The authors conclude from panel (b) that their frequency step spoils the crystal's phonon shift. The panel shows the Kramers–Kronig sum for a single model pole of frequency $\Omega$ and weight $W$, broadened by a Gaussian of standard deviation $s$. It does reveal the unstated settings, but the conclusion needs more.

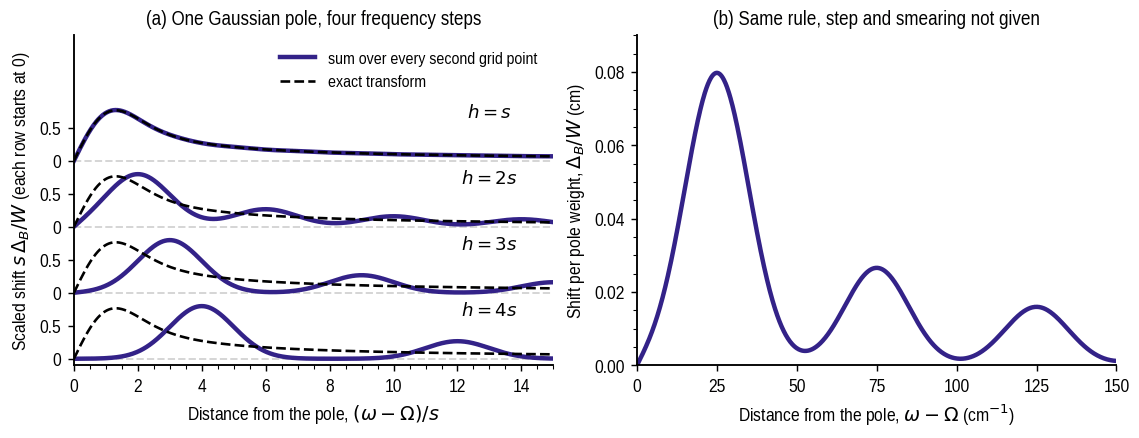

The sum samples the spectrum only at odd multiples of the step $h$ from $\omega$. In panel (a), each sampled point landing on the pole gives a separate hump once $h$ reaches $2s$; at $h=s$ the humps merge. Those in (b) are separate, so the first maximum lies at $h\approx25\ \mathrm{cm^{-1}}$; the next two should lie at $3h$ and $5h$, and they do. The first hump's height is $2/(\sqrt{2\pi}\,s)\approx0.80/s$. Reading 0.08 cm gives $s\approx10\ \mathrm{cm^{-1}}$. The ratio $h/s$ then falls between two rows of panel (a), both with large errors.

That condemns the step for one pole. A crystal's shift $\Delta_B$ sums over many, and in those rows the solid curve repeatedly crosses the dashed one: the error changes sign with distance, so contributions can cancel. How far they do depends on pole positions and weights, which the figure doesn't contain.

Please repeat the full calculation with the same poles and smearing at $h=s/2$, about $5\ \mathrm{cm^{-1}}$, and report the change in $\Delta_B$.